Dear colleague,

A collision excites a molecular vibration through the Fourier component of its force at the vibrational frequency. For an exponential repulsion this component has a closed form, which rests on the following premises.

A structureless projectile meets head-on a molecule with one harmonic mode of coordinate $x$, mass $m$ and angular frequency $\omega$. The distance from the projectile to the molecule's centre of mass is $R$, the reduced mass of the pair is $\mu$, and their relative speed long before the collision is $v$. When the mode is displaced by $x$, the struck atom moves by $gx$ toward the projectile, where $g$ is a mass fraction fixed by the shape of the mode. This atom repels the projectile with the potential

$$V=A\,e^{-\alpha(R-gx)},$$

with positive constants $A$ and $\alpha$.

My first premise is that $V$ is kept to first order in $\alpha gx$:

$$V=U-Fx,\qquad U=Ae^{-\alpha R},\qquad F=-\alpha gU .$$

My second is that $R(t)$ is the classical path in the potential $U$, with no back-action from the vibration. The term $U(t)$ then multiplies the oscillator's state by an overall phase and can be dropped, which leaves the quantum Hamiltonian

$$H(t)=\frac{p^2}{2m}+\frac12 m\omega^2x^2-F(t)\,x .$$

I write $P_{ij}$ for the probability of going from level $i$ to level $j$, and $k_B$ for Boltzmann's constant.

## Problem 1. The force pulse

Find $R(t)$ and $F(t)$ for a collision of energy $E=\mu v^2/2$, with the turning point at $t=0$.

**Solution.** Energy conservation reads $\mu\dot R^2/2+U=E$. Introduce $s=\sqrt{E/U}$, which is proportional to $e^{\alpha R/2}$. Then $\dot s=\alpha s\dot R/2$ and $\dot R^2=v^2(1-1/s^2)$, so that

$$\dot s^2=b^2(s^2-1),\qquad b=\frac{\alpha v}{2}.$$

The solution that comes in from infinity and turns at $s=1$ when $t=0$ is $s=\cosh bt$. Therefore

$$R(t)=\frac1\alpha\ln\frac AE+\frac2\alpha\ln\cosh bt,$$

and, since $U=E/s^2$,

$$F(t)=-\alpha gE\,\operatorname{sech}^2\frac{\alpha vt}{2}.\tag{1}$$

The strength $A$ sets the position of the turning point and has dropped out of the force, so you do not need it for any probability. The integral of $\operatorname{sech}^2bt$ over all times is $2/b$, which gives the impulse $\int F\,dt=-2g\mu v$. Its magnitude is $g$ times the momentum $2\mu v$ transferred in the rebound.

## Problem 2. The first-order amplitude

For a force $F(t)$ that vanishes at early and late times, find the transition probabilities in first-order perturbation theory.

**Solution.** Expand the state as $\sum_n c_n(t)\,e^{-i(n+1/2)\omega t}|n\rangle$ in the eigenstates of the free oscillator. The Schrödinger equation becomes

$$i\hbar\,\dot c_n=-F(t)\sum_l\langle n|x|l\rangle\,e^{i(n-l)\omega t}\,c_l .$$

In terms of the ladder operators, $x=x_0(a+a^\dagger)$ with $x_0=\sqrt{\hbar/2m\omega}$. The nonzero matrix elements are thus $\langle n+1|x|n\rangle=x_0\sqrt{n+1}$ and their transposes.

Start in the ground state and insert the initial amplitudes $c_l=\delta_{l0}$ on the right. Integration over the collision gives

$$c_1(\infty)=\frac{ix_0}{\hbar}\,\tilde F(\omega),\qquad \tilde F(\omega)=\int_{-\infty}^{\infty}F(t)\,e^{i\omega t}\,dt .$$

I call the resulting first-order probability $\varepsilon$:

$$P_{01}=\varepsilon=\frac{|\tilde F(\omega)|^2}{2m\hbar\omega}.\tag{2}$$

A downward step involves $\tilde F(-\omega)$, which is the complex conjugate of $\tilde F(\omega)$ because the force is real. Starting from other levels, you therefore find in the same order

$$P_{n,n+1}=P_{n+1,n}=(n+1)\,\varepsilon .\tag{3}$$

## Problem 3. The Landau–Teller probability

Evaluate (2) for the pulse (1), and find its limits for fast and slow collisions.

**Solution.** With $u=bt$ and $\kappa=\omega/b$, the transform is $\tilde F=-(\alpha gE/b)\,J=-g\mu v\,J$, where

$$J=\int_{-\infty}^{\infty}\frac{e^{i\kappa u}}{\cosh^2u}\,du .$$

Integrate around a rectangle whose long sides are the real axis and the line $\operatorname{Im}u=\pi$. The short sides contribute zero as they recede to infinity. Since $\cosh^2u$ has the period $i\pi$, the upper side contributes $-e^{-\pi\kappa}J$.

The rectangle encloses one pole, at $u=i\pi/2$. Near it, $\cosh(i\pi/2+\delta)=i\sinh\delta$, so the integrand is $-e^{-\pi\kappa/2}(1+i\kappa\delta+\dots)/\delta^2$ and the residue is $-i\kappa e^{-\pi\kappa/2}$. The residue theorem gives

$$(1-e^{-\pi\kappa})\,J=2\pi\kappa\,e^{-\pi\kappa/2},\qquad J=\frac{\pi\kappa}{\sinh(\pi\kappa/2)} .$$

Define the adiabaticity parameter $\xi=\pi\kappa/2=\pi\omega/(\alpha v)$, which compares the duration of the pulse with the vibrational period. Then $\tilde F=-2\pi g\mu\omega/(\alpha\sinh\xi)$, and (2) becomes the Landau–Teller probability

$$\boxed{P_{01}=\varepsilon=\frac{C}{\sinh^2\left(\pi\omega/\alpha v\right)},\qquad C=\frac{2\pi^2g^2\mu^2\omega}{m\hbar\alpha^2}.}\tag{4}$$

For a fast collision, $\xi\to0$, this tends to $(2g\mu v)^2/(2m\hbar\omega)$. That is the kinetic energy which the impulse of Problem 1 gives to a mass $m$ at rest, divided by $\hbar\omega$.

For a slow collision, $\xi\gg1$, it becomes

$$\varepsilon\simeq4C\exp\left(-\frac{2\pi\omega}{\alpha v}\right).\tag{5}$$

The exponent comes from the pole of the force at the imaginary time $t=i\pi/(\alpha v)$, where $|e^{i\omega t}|^2=e^{-2\xi}$.

## Problem 4. The conditions on the result

Solve the driven oscillator to all orders in $F$. Use the solution to find when first order suffices and how much energy the vibration takes up.

**Solution.** In the Heisenberg picture the lowering operator obeys

$$\dot a=-i\omega a+\frac{ix_0}{\hbar}F(t).$$

Let $a_{\rm in}$ and $a_{\rm out}$ be the limits of $e^{i\omega t}a(t)$ at early and late times. Multiplying by $e^{i\omega t}$ and integrating gives

$$a_{\rm out}=a_{\rm in}+\beta,\qquad \beta=\frac{ix_0}{\hbar}\tilde F(\omega),\qquad|\beta|^2=\varepsilon .$$

The initial ground state is annihilated by $a_{\rm in}$, so it is an eigenstate of $a_{\rm out}$ with eigenvalue $\beta$. Its amplitudes on the final levels then satisfy $\sqrt{n+1}\,c_{n+1}=\beta c_n$, whence $c_n=c_0\beta^n/\sqrt{n!}$. Normalisation fixes $|c_0|^2=e^{-\varepsilon}$, and the levels are filled according to a Poisson distribution:

$$P_{0n}=\frac{\varepsilon^n}{n!}\,e^{-\varepsilon}.\tag{6}$$

To all orders, then, $P_{01}=\varepsilon e^{-\varepsilon}$. The higher orders reduce (4) by the fraction $1-e^{-\varepsilon}$, which is less than $\varepsilon$. First order therefore suffices when $\varepsilon\ll1$, and I take this as my third premise.

The mean of (6) is $\varepsilon$, so the mean energy taken up is $\hbar\omega\varepsilon$. Relative to the collision energy it is

$$\frac{\hbar\omega\varepsilon}{E}=\frac{4g^2\mu}{m}\left(\frac{\xi}{\sinh\xi}\right)^2 .\tag{7}$$

The prescribed path loses no energy, so consistency with the second premise requires this ratio to be small.

## Problem 5. The thermal average

Average (4) over the collisions in a gas at temperature $T$, and evaluate the average when slow collisions dominate.

**Solution.** The rate of head-on encounters weights the one-dimensional Maxwell distribution with a factor $v$. The normalised distribution over collisions is therefore

$$\frac{\mu v}{k_BT}\,e^{-\mu v^2/2k_BT}\,dv=e^{-y}\,dy,\qquad y=\frac{E}{k_BT}.$$

Define a temperature $T_*$ and a number $y_0$ by

$$T_*=\frac{\pi^2\mu\omega^2}{2\alpha^2k_B},\qquad y_0=\left(\frac{T_*}{T}\right)^{1/3}.$$

Substituting $v=\sqrt{2k_BTy/\mu}$ gives $\xi=y_0^{3/2}y^{-1/2}$, and the average is

$$\bar P=\int_0^\infty e^{-y}\,\varepsilon(y)\,dy,\qquad\varepsilon(y)=\frac{C}{\sinh^2\left(y_0^{3/2}y^{-1/2}\right)} .$$

Now take $y_0\gg1$ and use (5). The integrand becomes $4Ce^{-f(y)}$ with

$$f(y)=y+2y_0^{3/2}y^{-1/2}.$$

The first term suppresses fast collisions because they are rare, and the second suppresses slow ones because they are adiabatic. The derivative $f'=1-(y_0/y)^{3/2}$ vanishes at $y=y_0$, where $f=3y_0$ and $f''=3/(2y_0)$. At this point $\xi=y_0$, so the condition $y_0\gg1$ also justifies the use of (5).

The integrand is thus a peak of standard deviation $\sqrt{2y_0/3}$ in $y$, centred on the energy and speed

$$E_*=y_0k_BT,\qquad v_*=\left(\frac{2\pi\omega k_BT}{\alpha\mu}\right)^{1/3}.$$

Laplace's method replaces $f$ by its parabola, and the Gaussian integral supplies the factor $\sqrt{2\pi/f''}=\sqrt{4\pi y_0/3}$. The result is

$$\bar P\simeq8C\sqrt{\frac{\pi y_0}{3}}\;e^{-3y_0},\tag{8}$$

or, in logarithmic form,

$$\boxed{\ln\bar P\simeq-3\left(\frac{\pi^2\mu\omega^2}{2\alpha^2k_BT}\right)^{1/3}+\ln\left(8C\sqrt{\frac{\pi y_0}{3}}\right).}\tag{9}$$

The first term varies as $T^{-1/3}$ and the second logarithmically, so the first dominates as $y_0\to\infty$. The shape of the mode enters through $g^2/m$ in $C$ and is absent from the first term.

## Problem 6. Excitation, de-excitation and relaxation

By (3), the prescribed path gives equal probabilities upward and downward. Build in the energy $\hbar\omega$ that a transition exchanges with the translation, and find the relaxation time $\tau$ of the vibrational energy.

**Solution.** I add a fourth premise: the path is evaluated at the mean $E$ of the translational energies before and after the transition. If the incoming energy is $E_i$, an excitation has $E=E_i-\hbar\omega/2$ and needs $E_i\ge\hbar\omega$. A de-excitation has $E=E_i+\hbar\omega/2$ with $E_i\ge0$. In both cases $E$ starts at $\hbar\omega/2$.

Put $\eta=\hbar\omega/(2k_BT)$. The Boltzmann weight $e^{-E_i/k_BT}$ is $e^{-y-\eta}$ for excitation and $e^{-y+\eta}$ for de-excitation, so the thermal probabilities per collision are

$$\langle P_{01}\rangle=e^{-\eta}Q,\qquad\langle P_{10}\rangle=e^{\eta}Q,\qquad Q=\int_\eta^\infty e^{-y}\varepsilon(y)\,dy .\tag{10}$$

Their ratio is $e^{-\hbar\omega/k_BT}$, as detailed balance requires. When the lower limit $\eta$ lies below the peak of Problem 5 by several widths, $Q$ is given by (8).

For the relaxation, let each oscillator suffer independent collisions at a rate $Z$ and with random vibrational phase, in a bath of fixed temperature. Let (3) hold for all populated levels. Level $n$ then steps up at the rate $Z(n+1)\langle P_{01}\rangle$ and down at the rate $Zn\langle P_{10}\rangle$. Averaging over the populations gives, for the mean quantum number $\bar n$,

$$\frac{d\bar n}{dt}=Z\left[(\bar n+1)\langle P_{01}\rangle-\bar n\langle P_{10}\rangle\right]=-\frac{\bar n-\bar n_{\rm eq}}{\tau},$$

where

$$\bar n_{\rm eq}=\frac{1}{e^{2\eta}-1},\qquad Z\tau=\frac{1}{\langle P_{10}\rangle-\langle P_{01}\rangle}=\frac{1}{2Q\sinh\eta}.\tag{11}$$

You would thus see the vibrational energy approach its Planck value as a single exponential, with $Z\tau$ collisions per relaxation time.

## Problem 7. A model of the CO₂ bend in N₂

Model CO₂ as a linear, symmetric O–C–O molecule with a harmonic bend of assumed wavenumber $\tilde\nu=$ 667 cm⁻¹, so that $\omega=2\pi c\tilde\nu$ with $c$ the speed of light. Treat N₂ as a structureless projectile that approaches at right angles to the molecular axis and is repelled by the carbon atom, with an assumed $\alpha=$ 4 Å⁻¹. The masses are $m_{\rm C}=$ 12 amu, $m_{\rm O}=$ 16 amu and $m_{\rm N_2}=$ 28 amu. Find the probabilities at 300 K, and tabulate them from 200 to 500 K.

**Solution.** Every number below belongs to this model, with its assumed parameters and its single collision geometry.

Let $z_{\rm C}$ and $z_{\rm O}$ be the displacements of the carbon atom and of each oxygen atom toward the projectile, and choose $x=z_{\rm C}-z_{\rm O}$. Measured from the centre of mass, they satisfy $m_{\rm C}z_{\rm C}+2m_{\rm O}z_{\rm O}=0$. With $M=m_{\rm C}+2m_{\rm O}$, this gives $z_{\rm C}=2m_{\rm O}x/M$ and $z_{\rm O}=-m_{\rm C}x/M$. The first relation fixes $g$, and the kinetic energy $(m_{\rm C}\dot z_{\rm C}^2+2m_{\rm O}\dot z_{\rm O}^2)/2=m\dot x^2/2$ fixes $m$:

$$g=\frac{2m_{\rm O}}{M},\qquad m=\frac{2m_{\rm O}m_{\rm C}}{M},\qquad\mu=\frac{Mm_{\rm N_2}}{M+m_{\rm N_2}} .$$

By symmetry this approach exerts no torque. The second component of the bend moves the carbon atom at right angles to the line of approach, so it does not change the distance to the projectile in first order and is not driven. Accordingly, $Z$ counts the collisions that drive the component $x$.

The masses give $g=$ 0.727, $m=$ 8.73 amu and $\mu=$ 17.1 amu. The vibrational quantum is $\hbar\omega=$ 82.7 meV, and the two constants of the theory are $C=$ 433 and $T_*=$ 1.00 × 10⁵ K.

At 300 K you find $y_0=$ 6.94. The peak lies at $E_*=$ 179 meV and $v_*=$ 1420 m/s, and the fraction of collisions with a higher energy is $e^{-y_0}=$ 9.7 × 10⁻⁴. At the peak, (4) gives $\varepsilon=$ 0.0016 and the ratio (7) is 7.5 × 10⁻⁴. Both are below one hundredth, so the two conditions of Problem 4 are met there.

The thermal average of Problem 5 multiplies the falling weight $e^{-y}$ by the rising probability $\varepsilon$, and the figure shows both factors and their product against $E=yk_BT$ for this model at 300 K. You see the product peak at $E_*$, far above $k_BT=$ 25.9 meV. The Gaussian that leads to (8) follows the product near the peak, but lies above it at low energies and below it at high energies.

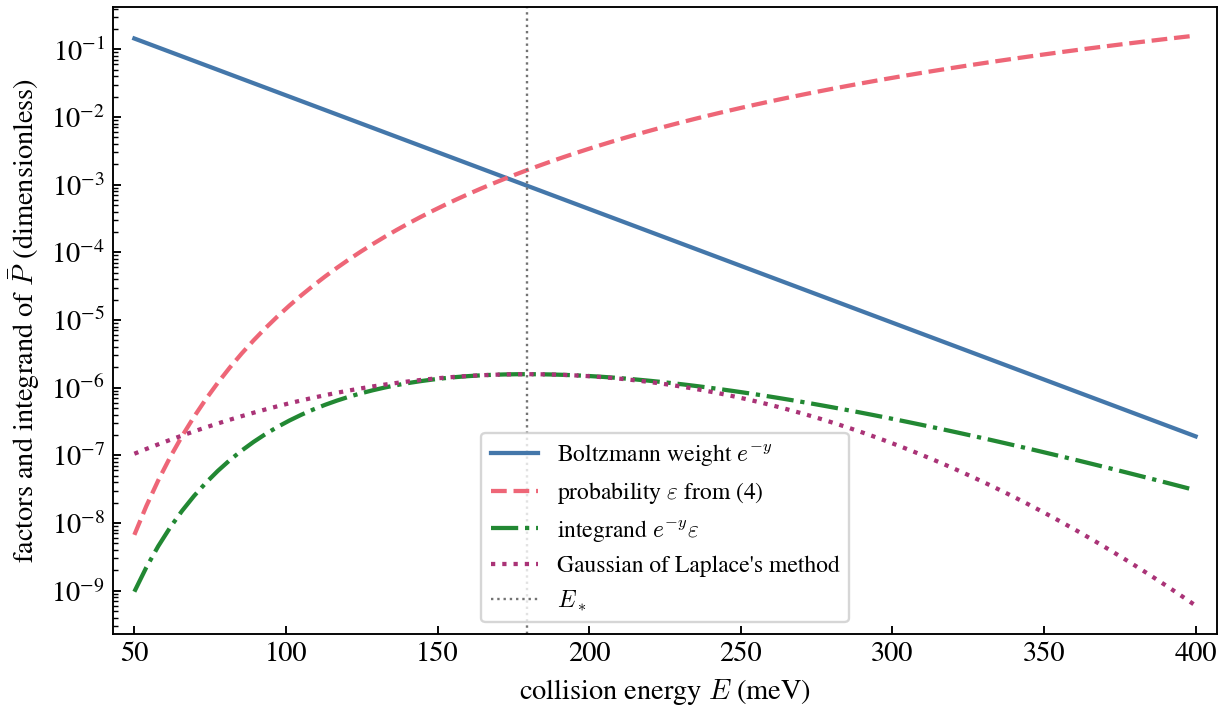

The two terms of (9) are −20.8 and 9.14, which add up to $\ln\bar P=$ −11.7. The table sets (8) beside the value of $Q$ obtained by numerical integration of (10); its last three columns are calculated from that $Q$.

| $T$ (K) | $y_0$ | $\bar P$ from (8) | $Q$ | $\langle P_{01}\rangle$ | $\langle P_{10}\rangle$ | $Z\tau$ |
|---|---|---|---|---|---|---|
| 200 | 7.94 | 4.49 × 10⁻⁷ | 4.56 × 10⁻⁷ | 4.14 × 10⁻⁸ | 5.03 × 10⁻⁶ | 2.01 × 10⁵ |
| 300 | 6.94 | 8.53 × 10⁻⁶ | 8.69 × 10⁻⁶ | 1.76 × 10⁻⁶ | 4.30 × 10⁻⁵ | 2.42 × 10⁴ |
| 400 | 6.30 | 5.45 × 10⁻⁵ | 5.57 × 10⁻⁵ | 1.68 × 10⁻⁵ | 1.85 × 10⁻⁴ | 5950 |
| 500 | 5.85 | 2.04 × 10⁻⁴ | 2.09 × 10⁻⁴ | 7.99 × 10⁻⁵ | 5.44 × 10⁻⁴ | 2150 |

In each row the closed form (8) agrees with $Q$ to within 3 percent. Replacing $\varepsilon$ by the all-order probability $\varepsilon e^{-\varepsilon}$ in the integrand lowers $Q$ by 1.0 percent at 300 K and by 6.2 percent at 500 K.

## Problem 8. Reading the repulsion from your data

Suppose you have $Z\tau$ at several temperatures for a gas that obeys the model of Problem 7. Show how to extract $\alpha$, and find how strongly the excitation probability depends on it.

**Solution.** Equation (11) converts each of your values into $Q=1/(2Z\tau\sinh\eta)$. The prefactor of (8) is proportional to $T^{-1/6}$, so with any fixed reference temperature $T_r$,

$$\ln\left[Q\left(\frac{T}{T_r}\right)^{1/6}\right]\simeq\text{const}-3\,T_*^{1/3}\,T^{-1/3}.$$

Plot the left side against $T^{-1/3}$. The slope of the line is $-3T_*^{1/3}$, and from it follows

$$\alpha=\pi\omega\sqrt{\frac{\mu}{2k_BT_*}} .$$

Neither $g$ nor $m$ enters this determination, and a temperature-independent factor in your $Z$ shifts the line without changing its slope. Applied to the first and last rows of the table, the procedure returns $\alpha=$ 3.99 Å⁻¹, within 1 percent of the assumed value.

For the sensitivity, note that $C\propto\alpha^{-2}$ and $y_0\propto\alpha^{-2/3}$. Differentiating (9) at fixed temperature gives

$$\frac{\partial\ln\bar P}{\partial\ln\alpha}\simeq2y_0-\frac73 ,$$

which is 11.5 at 300 K. At that temperature the model's bend is excited with probability $\langle P_{01}\rangle=$ 1.8 × 10⁻⁶ per collision and relaxes in $Z\tau=$ 2.4 × 10⁴ collisions, and an increase of $\alpha$ by 1 percent raises the excitation probability by 12 percent.

With best regards from the theory side